Capillary contraction of a porous low-k film: what changes the signal, and by how much

THE QUESTION

A porous SiCOH film on a wafer is saturated with toluene. The vapour pressure is then lowered while the pores stay full, and the film gets thinner. How does this contraction respond if we lower the pressure further, warm the sample, change the liquid, stiffen the film, densify its top, release it from the wafer or seal it? Each case below changes one thing, predicts the effect by reasoning and then calculates it.

PREMISES AND CONVENTIONS

• The vapour is a pure ideal gas at pressure P and temperature T. Its saturation pressure is P_s, the relative pressure is x = P/P_s ≤ 1, and R is the gas constant.

• The liquid has pressure p and molar volume V_m. It is incompressible, fills all pores, does not cavitate and is in equilibrium with the vapour. It does not dissolve in the solid, and the surface stress of the wetted pore walls is constant.

• The film is isotropic and linearly poroelastic, with small strains. Its moduli are the drained ones, defined at fixed p. It is much wider than it is thick and is bonded to a rigid substrate. Directions 1 and 2 lie in the plane, and 3 is the normal.

• Stress and strain are positive in tension, pressure in compression. The symbol Δ denotes a change from the saturated state at the same temperature, in which the pores are full and p = P = P_s.

• The thickness at saturation is d, and the thickness strain is ε = Δd/d. Contraction means ε < 0, and a larger contraction means a larger |ε|.

FROM VAPOUR PRESSURE TO MODULUS

Going from saturation to x changes the chemical potential of the vapour by RT ln x and that of the liquid by V_m Δp. In equilibrium the two changes are equal, which is the Kelvin relation:

Δp = (RT/V_m) ln x.   (1)

Below saturation Δp is negative, so the liquid pulls the pore walls inward. The film responds according to Biot's law for the total stress,

Δσ_ij = λ (ε₁₁ + ε₂₂ + ε₃₃) δ_ij + 2G ε_ij − b Δp δ_ij,   (2)

where λ and G are the Lamé constants, δ_ij is the Kronecker symbol and b is the stress (Biot) coefficient. The uniaxial-strain modulus is M = λ + 2G. In terms of Poisson's ratio ν we have λ = Mν/(1 − ν), the bulk modulus is K = M(1 + ν)/[3(1 − ν)], and Young's modulus is E = M(1 + ν)(1 − 2ν)/(1 − ν).

The substrate imposes ε₁₁ = ε₂₂ = 0. The top surface carries the vapour pressure, so Δσ₃₃ = P_s(1 − x). The normal component of (2) becomes

M ε = b Δp + P_s(1 − x).   (3)

Since 1 − x ≤ −ln x, the last term is at most a fraction η = P_s V_m/(bRT) of the capillary term in magnitude. We evaluate η below and drop that term for filled pores. Equations (1) and (3) then give

ε = b RT ln x/(V_m M).   (4)

A plot of ε against ln x at fixed T is a straight line with positive slope s, and for known b this slope gives the modulus:

s = bRT/(V_m M),   M = bRT/(V_m s).   (5)

The in-plane component of (2) gives the stress with which the substrate holds the film, tensile below saturation:

Δσ₁₁ = λε − b Δp = −b Δp (1 − 2ν)/(1 − ν).   (6)

To fix b, let the skeleton consist of one homogeneous solid of bulk modulus K_s. Raising the pressure by the same amount q inside and outside an unclamped piece compresses it uniformly, with volume strain −q/K_s. Equation (2) then reads −q = −Kq/K_s − bq, so

b = 1 − K/K_s.   (7)

To find where the pores stay full, take cylindrical pore mouths of radius r, completely wetted by a liquid of surface tension γ. By the Young–Laplace law a meniscus holds a pressure difference P − p of up to 2γ/r. Because P − p = −Δp − P_s(1 − x) ≤ −Δp, the pores stay full throughout

x_e ≤ x ≤ 1,   x_e = exp[−2γV_m/(rRT)].   (8)

THE REFERENCE CASE

We use a model film in place of SiCOH and a model liquid in place of toluene, and all numbers below belong to this model. The given conditions are M = 5 GPa, d = 200 nm, T = 300 K and x = 0.6. For the film we assume ν = 0.2, K_s = 10 GPa and r = 2 nm. For the liquid we assume V_m = 100 cm³/mol, γ = 0.03 N/m and P_s = 4 kPa.

These values give K = 2.50 GPa, E = 4.50 GPa, b = 0.75 and x_e = 0.300, so the reference point lies in the filled range. The bound on the dropped term is η = 2.1 × 10⁻⁴. With the largest P_s and V_m and the smallest b and T that occur in Changes 1 to 6, it is 5.2 × 10⁻⁴.

The pressure scale is RT/V_m = 24.9 MPa, and the liquid pressure changes by Δp = −12.7 MPa. The slope is s_ref = 0.00374 and the strain is ε_ref = −0.00191, so Δd = −0.382 nm. The in-plane stress rises by 7.17 MPa.

Each change starts from this case, and a prime marks a changed value. If a changed slope s′ is put into (5) with the reference values of b, T and V_m, the outcome is an apparent modulus M_app = M s_ref/s′.

CHANGE 1: LOWER THE VAPOUR PRESSURE

The relative pressure goes from x to x².

Reasoning. The liquid comes under more tension, so the film contracts further. The strain is linear in ln x, and squaring x doubles the logarithm. The contraction should double while the slope stays the same.

Calculation. The new value x′ = 0.36 is still above x_e. Equation (1) gives Δp = −25.5 MPa, and (4) gives Δd = −0.765 nm, twice the reference value. Both points lie on one line and give the same M.

CHANGE 2: WARM THE SAMPLE

The temperature rises by δT = 5 K to T′ = T + δT. We hold V_m, γ, d and the elastic constants fixed and measure strain from saturation at T′. Either x or P can be kept constant.

Reasoning. At constant x the temperature enters through the factor RT, so the contraction grows by the fraction δT/T. At constant P there is a second effect of the same sign: P_s rises, x falls and the tension grows. The relative rise of P_s is set by the molar enthalpy of vaporisation H_v measured in units of RT. The second effect should therefore dominate when H_v/(RT) exceeds |ln x|.

Calculation. At constant x the contraction grows by 1.7 %, to Δd = −0.389 nm.

For constant P, use the Clausius–Clapeyron equation for an ideal vapour in the form d ln P_s/dT = H_v/(RT²), with an assumed constant H_v = 40 kJ/mol. Integration gives

ln x′ = ln x − (H_v/R)(1/T − 1/T′).

By (4) the strain is proportional to T ln x, so

ε′/ε_ref = 1 + (δT/T)[1 + H_v/(RT |ln x|)].   (9)

The second term in the bracket is 31.4, so it does dominate. The relative pressure falls to x′ = 0.461, above the new limit x_e′ = 0.306. The contraction grows by 54 %, to Δd = −0.589 nm. The slope of an isotherm taken at T′ is larger by the factor T′/T in both cases; the additional contraction at constant P is a move along that line.

CHANGE 3: USE A LIQUID OF LARGER MOLAR VOLUME

The molar volume becomes an assumed V_m′ = 125 cm³/mol, with the same x, γ and P_s.

Reasoning. A given x fixes the change of chemical potential per mole. Spread over a larger molar volume, it corresponds to a smaller pressure change. Contraction and slope should both fall by the factor V_m/V_m′.

Calculation. The factor is 0.80, and Δd = −0.306 nm. Keeping the old molar volume in (5) would give M_app = 6.25 GPa.

The filled range widens, since (8) now gives x_e′ = 0.222. Inserting (8) into (4) gives the strain at the end of that range:

ε(x_e) = −2γb/(rM).

This contains no V_m. With either liquid the thickness change at x_e is −0.900 nm, and the liquid of larger molar volume reaches it at a lower x.

CHANGE 4: STIFFEN THE FILM

The modulus rises to an assumed M′ = 6 GPa through a change of pore structure, with K_s and ν fixed.

Reasoning. A stiffer film yields less to the same load, which alone would reduce the contraction by 16.7 %. But K also moves toward K_s, so b falls by (7) and the pore pressure loads the film less. The total reduction should be greater than the factor 1/M suggests.

Calculation. Inserting the expression for K into (7) gives

b/M = 1/M − (1 + ν)/[3(1 − ν)K_s].   (10)

The last term is constant, so the logarithmic derivative of |ε| with respect to M is

∂ ln|ε|/∂ ln M = −1/b,

which is −1.33 at the reference point. For the finite step, b′ = 0.70 and the contraction falls by 22.2 %, to Δd = −0.297 nm.

Keeping the old b in (5) would give M_app = 6.43 GPa and overstate the stiffening. When K_s and ν are known, (5) and (10) combine into

1/M = sV_m/(RT) + (1 + ν)/[3(1 − ν)K_s],   (11)

which returns M′ from the new slope.

CHANGE 5: DENSIFY THE TOP OF THE FILM

As a model of surface damage, the top 20 nm, a fraction f = 0.10 of the unchanged total thickness, is given an assumed modulus M_t = 10 GPa. It has the same K_s and ν as the rest. Its pores remain connected and full, with mouths no wider than r.

Reasoning. Both layers hold liquid at the same pressure and carry the same normal stress, so each obeys (4) with its own constants and their thickness changes add. The stiffer top contracts less, so the signal falls. Even a rigid top would remove no more than its own share, so the reduction should lie between zero and f.

Calculation. Equation (7) gives b_t = 0.50 for the top layer. Adding the two thickness changes gives

ε′ = (RT/V_m) ln x · [(1 − f) b/M + f b_t/M_t].   (12)

The contraction falls by 6.7 %, within the predicted bound, to Δd = −0.357 nm. With the reference b, the apparent modulus is 5.36 GPa.

The constant term of (10) is the same in both layers. Equation (11) therefore returns the harmonic mean [(1 − f)/M + f/M_t]⁻¹ = 5.26 GPa. A uniform film of that modulus has the same slope as the damaged one, so a single slope cannot distinguish the two.

CHANGE 6: RELEASE THE FILM FROM THE WAFER

The film is now free to contract in all three directions.

Reasoning. The clamped film is under the in-plane tension (6), which for ν > 0 thins it further through the Poisson effect. Release removes that tension. The thickness should therefore contract less, although the film is less constrained.

Calculation. With the vapour load dropped as before, all Δσ_ij vanish. The three normal strains in (2) are then equal, and each is one third of the volume strain b Δp/K. Hence

ε′/ε_ref = (M/K)/3 = (1 − ν)/(1 + ν).   (13)

The ratio is 0.667, and Δd = −0.255 nm. The volume strain is 3ε′, which is 2.0 times that of the clamped film. The slope now measures three times the bulk modulus, so (5) would return M_app = 7.50 GPa for a material whose M has not changed.

CHANGE 7: SEAL THE FILM BEFORE EXPOSURE

An impermeable skin, taken to have no thickness of its own, closes the top and edges of the dry film. Strain is measured from the sealed film at x = 1.

Reasoning. No liquid enters, so the pore pressure no longer follows x and the premise behind (4) is removed. What remains is the vapour pressing on the top. Lowering P relieves that load, so the film should expand, by an amount set by P_s instead of RT/V_m.

Calculation. With Δp = 0, equation (3) gives

ε′ = P_s(1 − x)/M.   (14)

The strain is +3.2 × 10⁻⁷. Its sign is reversed, and its magnitude is 1.7 × 10⁻⁴ of the reference value, below the bound η. The local slope against ln x is −P_s x/M, which is negative, so (5) does not apply to the sealed film.

Equation (5) reads the modulus from a slope against ln x, so the figure shows Δd on a logarithmic x axis for the reference film and Changes 3 to 7, within the filled range at T = 300 K and d = 200 nm. Change 1 only moves along the reference line, from x = 0.6 to 0.36, whereas Changes 3 to 6 each give a flatter straight line and the sealed film stays at zero on this scale. The lines for the larger molar volume and the stiffer film nearly coincide, with 0.800 and 0.778 of the reference slope, although only the second comes from a change of modulus.

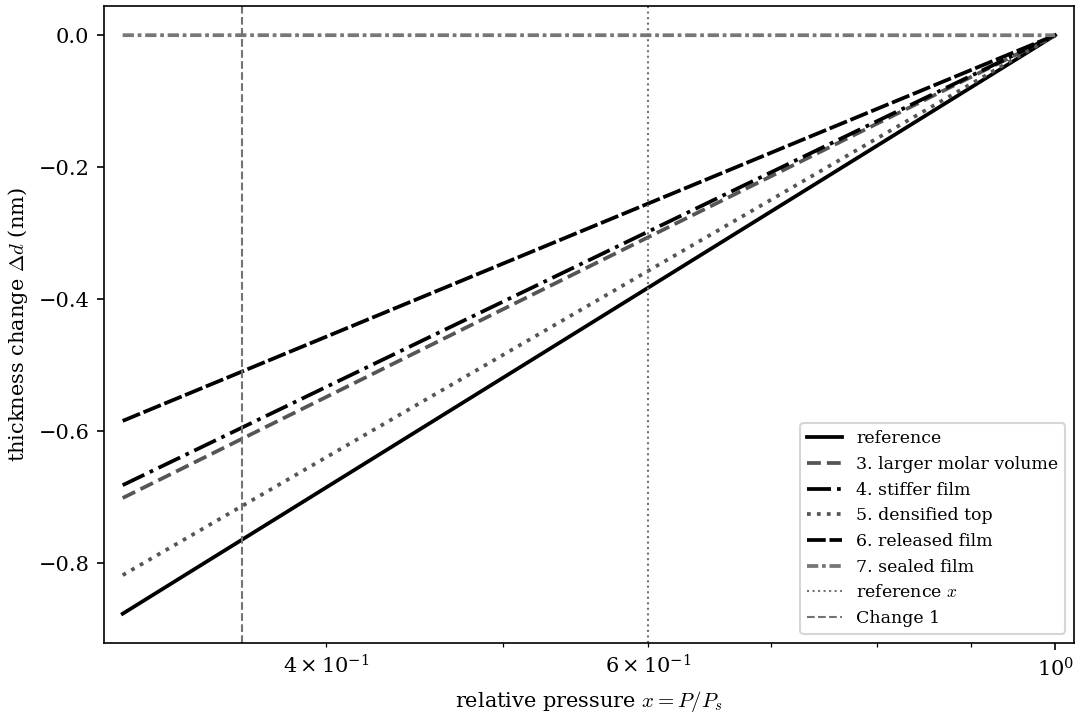

THE RESPONSES SIDE BY SIDE

Case | Δd in nm | ε′/ε_ref | s′/s_ref
Reference | −0.382 | 1 | 1
1. x replaced by x² | −0.765 | 2 | 1
2. Warmer, constant x | −0.389 | 1.017 | 1.017
2. Warmer, constant P | −0.589 | 1.540 | 1.017
3. Larger molar volume | −0.306 | 0.800 | 0.800
4. Stiffer film | −0.297 | 0.778 | 0.778
5. Densified top | −0.357 | 0.933 | 0.933
6. Released film | −0.255 | 0.667 | 0.667
7. Sealed film | +6.4 × 10⁻⁵ | −1.7 × 10⁻⁴ | −1.3 × 10⁻⁴